Late tail of a ring heater on a glass wafer: a wrong attempt and its repair

1. Problem and conventions

The attempt in section 2 is wrong: it applies the half-space tail after the heat has reached the back of the wafer.

A ring of radius b = 0.05 mm lies on the top face z = 0 of a glass wafer of thickness L = 0.5 mm. From t = 0 on it delivers the constant power P = 10 mW, uniformly along its length. The top face is otherwise insulated. A chuck holds the back face z = L at the initial temperature.

Model: the wafer is laterally unbounded, and the ring is a line without heat capacity. The glass has an assumed constant conductivity k = 1 W/(m K) and an assumed constant heat capacity per volume C = 2 J/(cm³ K). Its diffusivity is α = k/C = 0.500 mm²/s. All results belong to this model.

The temperature rise θ obeys ∂θ/∂t = α∇²θ, with θ = 0 at t = 0. The remaining rise to steady state is D(t) = θ(∞) − θ(t). The subscript H marks half-space quantities.

Wanted: the time at which D at the centre of the ring has fallen to δ = 0.1 K.

2. The wrong attempt

Step 1. A unit heat pulse released at a point on an insulated half-space gives twice the free-space Gaussian. At distance s,

g_H(s,t) = 2 exp[−s²/(4αt)] / [C(4παt)^(3/2)].   (1)

Step 2. Integrate over time for a point source of constant power:

θ_H(s,t) = [P/(2πks)] erfc[s/(2√(αt))],
D_H(s,t) = [P/(2πks)] erf[s/(2√(αt))].   (2)

All elements of the ring are equally far from a point on its axis, so (2) holds there too. At the centre s = b.

Step 3. Take any compact surface source with non-negative power density and a fixed observation point. Let ⟨…⟩ be the power-weighted mean over the source. Then D_H = P ∫ ⟨g_H⟩ dt′, taken from t to ∞. Insert 1 − x ≤ exp(−x) ≤ 1 into (1) and integrate:

D_tail [1 − ⟨s²⟩/(12αt)] ≤ D_H ≤ D_tail,
D_tail(t) = P/[2π^(3/2) k√(αt)].   (3)

For αt ≫ ⟨s²⟩ both the shape of the source and the position of the observer drop out.

Step 4 (wrong). "The ring is small against the diffusion length √(αt), so the wafer follows the shape-independent tail":

D(t) = D_tail(t).   (4, wrong)

Step 5. Set (4) equal to δ:

t_wrong = P²/(4π³k²αδ²) = 161 s.   (wrong answer)

The shape correction in (3) is then b²/(12αt_wrong) = 2.6 × 10⁻⁶, which seems to confirm the result.

3. The symptom

Back face. Evaluate the field behind this answer at z = L below the centre, where s = √(b² + L²). At t_wrong, (2) gives a rise of 3.07 K, or 30.7 times the tolerance δ. The chuck holds that point at zero rise. The solution violates a boundary condition by far more than the quantity sought.

Stored heat. In the wafer's steady state the power P crosses every plane z = const. By Fourier's law the integral of θ over such a plane is P(L − z)/k. Multiply by C and integrate over depth:

Q_max = PL²/(2α) = 2.50 mJ.

The pulse response is non-negative by the maximum principle, so the stored heat approaches Q_max from below. The half-space keeps all the heat supplied, Pt_wrong = 1.61 J. That is 645 times what the wafer can hold at this power.

4. The faulty line

Equations (1) to (3) are true for a half-space. The fault is (4), which transfers them to the wafer. The attempt compared the diffusion length with the ring and never with the thickness: √(αt_wrong) = 8.98 mm = 18.0 L.

The method of images shows what was dropped. An insulated top and a back face at zero rise require images at z = 2mL with sign (−1)^m, for all integers m. On the top face the wafer's pulse response is therefore

g = g_H S(t),   S(t) = 1 + 2 Σ (−1)^m exp[−m²L²/(αt)],   m = 1, 2, …   (5)

Line (4) sets S = 1. In fact S = 0.963 at t = L²/(4α), and S = 0.301 at t = L²/α = 0.500 s. The remaining rise integrates g over all times later than t, so at t_wrong the whole integral lies long after the back face has been reached.

5. The mended derivation

Separate the pulse response into a lateral and a depth factor. The lateral factor is the two-dimensional Gaussian exp[−s²/(4αt)]/(4παt), with s now the lateral distance.

The depth modes with zero slope at z = 0 and zero value at z = L are cos[(2n + 1)πz/(2L)], n = 0, 1, 2, … Mode n decays at the rate (2n + 1)²/τ, where

τ = 4L²/(π²α) = 0.203 s.

A unit pulse at the top face gives each mode the coefficient 2/L. Multiply the two factors and divide by C. On the top face,

g(s,t) = {exp[−s²/(4αt)]/(2πkLt)} Σ exp[−(2n + 1)²t/τ].   (6)

Equations (5) and (6) are two series for the same function. Put u = t/τ, q = b²/(4ατ) and θ₁ = P/(2πkL) = 3.18 K. At the ring centre,

D(t) = θ₁ Σ ∫ exp[−(2n + 1)²w − q/w] dw/w,   w from u to ∞.   (7)

At u = 0 each integral equals 2K₀[2(2n + 1)√q], with K₀ the modified Bessel function of the second kind. Hence

θ(∞) = 2θ₁ Σ K₀[(2n + 1)πb/(2L)] = 29.6 K.

For a general compact source, average (6) over the source and bound the Gaussian as in step 3:

D₀ [1 − ⟨s²⟩/(4αt)] ≤ D ≤ D₀,
D₀ = θ₁ Σ E₁[(2n + 1)²u].   (8)

Here E₁(u) is the integral of exp(−w)/w from u to ∞. Term n is at most exp{−[(2n + 1)² − 1]u} times the first. For αt ≫ ⟨s²⟩ and exp(−8u) ≪ 1 this leaves

D(t) ≈ [P/(2πkL)] E₁(t/τ).   (9)

As t/τ → ∞, (9) approaches θ₁(τ/t) exp(−t/τ). The wafer's tail is still independent of the source shape, but it decays exponentially, on a time scale set by the thickness.

Set (9) equal to δ. The condition E₁(u) = δ/θ₁ = 0.0314 gives u = 2.33, so

t_settle = 0.471 s.

Check: at this time the full expression (7) gives D = 0.09979 K.

6. Size of the error

The wrong answer, 161 s, is too long by a factor of 342. At t_settle, line (4) claims a remaining rise of 1.85 K instead of 0.1 K.

Remaining rise at the ring centre:

t (s) | wrong, from (4) (K) | mended, from (7) (K) | ratio
0.05 | 5.68 | 3.43 | 1.66
0.2 | 2.84 | 0.711 | 3.99
0.5 | 1.80 | 0.0826 | 21.7
1 | 1.27 | 0.00394 | 322

In the scaled time, D_tail = θ₁√π/(2√u). The ratio of wrong to mended rise therefore approaches (√π/2)√u exp(u) and grows without bound.

The mended curve (7) bends ever more steeply away from the wrong tail (4), which is a straight line in this log-log plot of the remaining rise at the ring centre for b = 0.05 mm, L = 0.5 mm and P = 10 mW. From about τ = 0.203 s on it cannot be told from the single mode (9). It reaches δ = 0.1 K at t_settle = 0.471 s, where the wrong tail still stands at 1.85 K.

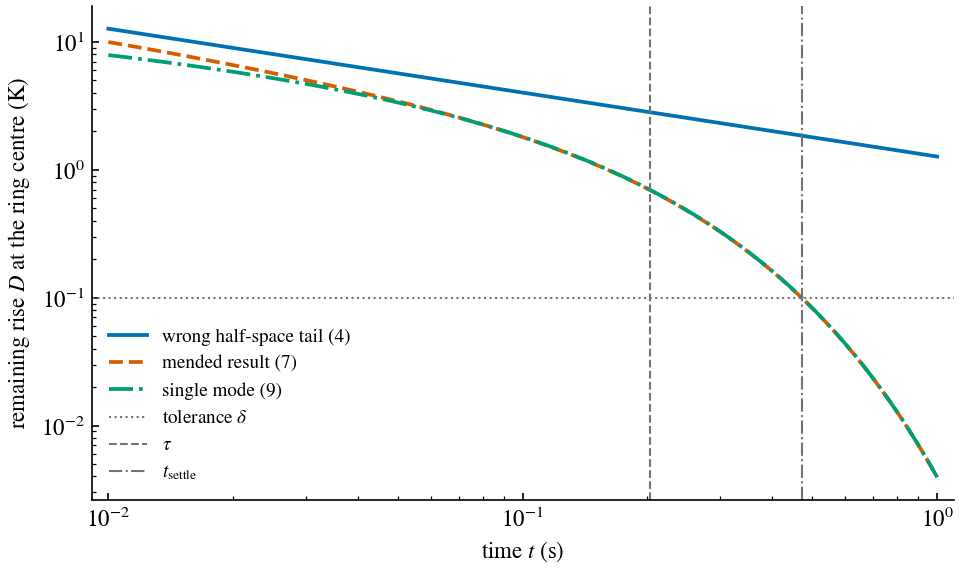

7. What survives of the half-space tail

Integrate (5) over time at the ring centre, with s_m = √(b² + 4m²L²):

θ(t) = θ_H(b,t) + 2 Σ (−1)^m θ_H(s_m,t),   m = 1, 2, …

The terms alternate and decrease. Hence θ = θ_H − ε with 0 ≤ ε(t) ≤ 2θ_H(s₁,t), and

D(t) = D_H(b,t) − Δ + ε(t),   Δ = P/(2πkb) − θ(∞).   (10)

The offset is Δ = (P/πk) Σ (−1)^(m+1)/s_m = 2.20 K. As b/L → 0 it tends to θ₁ ln 2 = 2.21 K.

At t = 0.05 s, ε is at most 2.4 × 10⁻⁵ K. The error in the first table row is thus mostly the offset Δ: the two steady states differ even while the two heating curves agree to within ε.

In the window b² ≪ αt ≪ L² the wafer obeys θ(t) ≈ P/(2πkb) − D_tail(t). This curve heads for the half-space steady value, which lies Δ above the wafer's. For t of order τ and later, with αt ≫ b², the remaining rise is given by (9).